\section*{Why does (donor binding energy) $\times$ (donor radius) drift with Al content in Al$_x$Ga$_{1-x}$As?}

I am working out how a shallow donor changes with composition in direct-gap Al$_x$Ga$_{1-x}$As. I treat the alloy as a uniform crystal with an isotropic, parabolic conduction band whose lowest minimum is at $\Gamma$ for $0\le x\le 0.30$. For the effective mass $m^*=\mu(x)\,m_e$ and the static relative permittivity $\varepsilon_r(x)$ I use assumed linear models, not measured data:
\begin{equation}
\mu(x)=0.07+0.08\,x,\qquad \varepsilon_r(x)=13-3\,x .
\end{equation}
The constants are $e^2/(4\pi\varepsilon_0)=1.43996$ eV nm and $\hbar^2/m_e=0.0761996$ eV nm$^2$. By ``radius'' I mean the most probable distance of the electron from the donor in the ground state.

\begin{enumerate}
\item What are the binding energy and radius of a single donor at $x=0$, 0.15 and 0.30?
\item I guessed that a heavier mass raises the energy and shrinks the radius by the same factor, so that their product would be the same at every $x$. My numbers drift. Is that an error?
\item What changes at $x=0.30$ for a double donor that has already lost one electron?
\item At which $x$ is the single-donor binding energy 8 meV, and what is the radius there?
\end{enumerate}

\section*{Answer}

The drift is real. The mass cancels from the product, but the permittivity does not, and in your model the permittivity depends on $x$.

\subsection*{Deriving the levels and the radius}

Take a fixed point-like donor core of charge $+Ze$, screened by the static permittivity, and one electron bound to it. In the effective-mass approximation its envelope function $F$ obeys
\begin{equation}
-\frac{\hbar^2}{2m^*}\nabla^2F-\frac{Ze^2}{4\pi\varepsilon_0\varepsilon_r r}F=(E-E_c)F ,
\end{equation}
where $E_c$ is the conduction-band edge. Define a length and an energy by
\begin{equation}
a^*=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*e^2},\qquad
R^*=\frac{\hbar^2}{2m^*a^{*2}} .
\end{equation}
Set $r=a^*\rho$ and $E-E_c=-\kappa^2R^*$ with $\kappa>0$ for a bound state. Writing $F=u(\rho)\,Y_{lm}/\rho$ and dividing by $R^*$ gives
\begin{equation}
-u''+\frac{l(l+1)}{\rho^2}u-\frac{2Z}{\rho}u=-\kappa^2u .
\end{equation}
All material parameters have moved into $a^*$ and $R^*$. For the solution that is regular at the origin, insert $u=e^{-\kappa\rho}\sum_{k\ge0}c_k\rho^{k+l+1}$ and compare powers of $\rho$:
\begin{equation}
c_{k+1}=\frac{2\left[\kappa(k+l+1)-Z\right]}{(k+1)(k+2l+2)}\,c_k .
\end{equation}
If the series did not stop, $c_{k+1}/c_k$ would approach $2\kappa/k$. The sum would then grow like $e^{2\kappa\rho}$, and $u$ could not be normalised. So the bracket must vanish for some $k$. With $n=k+l+1$ this means $\kappa=Z/n$, and
\begin{equation}
E_n=E_c-\frac{Z^2R^*}{n^2},\qquad n=1,2,3,\dots
\end{equation}
The ground state has $n=1$ and $l=0$. Its series is a single term, so $F\propto e^{-Zr/a^*}$. The radial probability density is proportional to $r^2e^{-2Zr/a^*}$, and setting its derivative to zero gives the most probable radius $a^*/Z$.

\subsection*{1. Numbers for the single donor}

For $\mu=\varepsilon_r=1$ the two definitions give the constants
\begin{equation}
a_B=\frac{\hbar^2/m_e}{e^2/(4\pi\varepsilon_0)}=0.052918\ \text{nm},\qquad
R_H=\frac{\hbar^2/m_e}{2a_B^2}=13.606\ \text{eV}.
\end{equation}
In the alloy, therefore,
\begin{equation}
a^*=a_B\,\frac{\varepsilon_r}{\mu},\qquad R^*=R_H\,\frac{\mu}{\varepsilon_r^2}.
\end{equation}
At $x=0.30$, for example,
\begin{equation}
a^*=0.052918\ \text{nm}\times\frac{12.10}{0.094}=6.81\ \text{nm},
\end{equation}
\begin{equation}
R^*=13.606\ \text{eV}\times\frac{0.094}{(12.10)^2}=8.74\ \text{meV}.
\end{equation}
With $Z=1$, the binding energy is $R^*$ and the radius is $a^*$:

\begin{center}
\begin{tabular}{cccccc}
$x$ & $\mu$ & $\varepsilon_r$ & $R^*$ (meV) & $a^*$ (nm) & $R^*a^*$ (meV nm)\\
\hline
0 & 0.070 & 13.00 & 5.64 & 9.83 & 55.4\\
0.15 & 0.082 & 12.55 & 7.08 & 8.10 & 57.4\\
0.30 & 0.094 & 12.10 & 8.74 & 6.81 & 59.5
\end{tabular}
\end{center}

\subsection*{2. Why the product drifts}

Multiply the definition of $R^*$ by $a^*$ and then insert $a^*$:
\begin{equation}
R^*a^*=\frac{\hbar^2}{2m^*a^*}=\frac{e^2}{8\pi\varepsilon_0\varepsilon_r}.
\end{equation}
Equivalently, $R^*$ is half the magnitude of the screened Coulomb energy of two elementary charges a distance $a^*$ apart. Your guess is right at fixed $\varepsilon_r$: changing the mass alone multiplies $R^*$ and divides $a^*$ by the same factor.

Between $x=0$ and $x=0.30$, however, both parameters change. The binding energy grows by
\begin{equation}
\frac{R^*(0.30)}{R^*(0)}=\underbrace{1.343}_{\text{mass}}\times\underbrace{1.154}_{\text{permittivity}}=1.550.
\end{equation}
The mass supplies the larger factor. The radius changes by a factor 0.6931, in which the permittivity enters to the first power. One power of $\varepsilon_r$ is left over in the product, which rises by 7.44\%. That is the drift you found.

How large is the drift of the product beside the changes in its two factors? The plot shows the binding energy, the radius and their product for the single donor ($Z=1$) in your linear models, each divided by its value at $x=0$. The energy rises and the radius falls strongly, but they do not quite compensate, so the product climbs slowly away from the constant value you guessed.

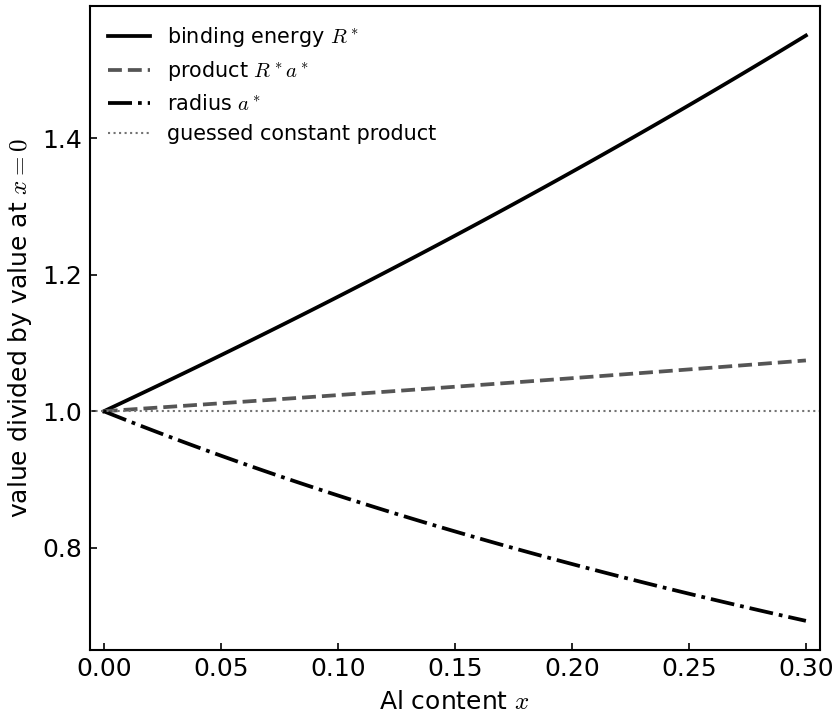

\subsection*{3. The double donor after losing one electron}

The remaining electron sees a core with $Z=2$. The binding energy is multiplied by $Z^2=4$ and the radius is divided by $Z=2$. At $x=0.30$ this gives
\begin{equation}
4R^*=34.9\ \text{meV},\qquad \frac{a^*}{2}=3.41\ \text{nm}.
\end{equation}
The product of binding energy and radius is now $ZR^*a^*$, twice the single-donor value at the same composition.

\subsection*{4. Composition for a chosen binding energy}

In your model $\mu$ rises and $\varepsilon_r$ falls with $x$, so $R^*$ increases throughout the range and can take the value $E_b=8$ meV at most once. Let $g=R_H/E_b=1700.7$. The condition $R^*=E_b$ becomes
\begin{equation}
(13-3\,x)^2=g\,(0.07+0.08\,x),
\end{equation}
or, after expansion,
\begin{equation}
9.00\,x^2-214.06\,x+49.95=0 .
\end{equation}
The smaller root is $x=0.236$, inside your range. The larger root exceeds 1 and is not a composition.

The radius now follows from the product, with no need for the mass. At this composition $\varepsilon_r=12.29$, so
\begin{equation}
a^*=\frac{e^2}{8\pi\varepsilon_0\varepsilon_rE_b}
=\frac{1.43996\ \text{eV nm}}{2\times12.29\times0.00800\ \text{eV}}
=7.32\ \text{nm}.
\end{equation}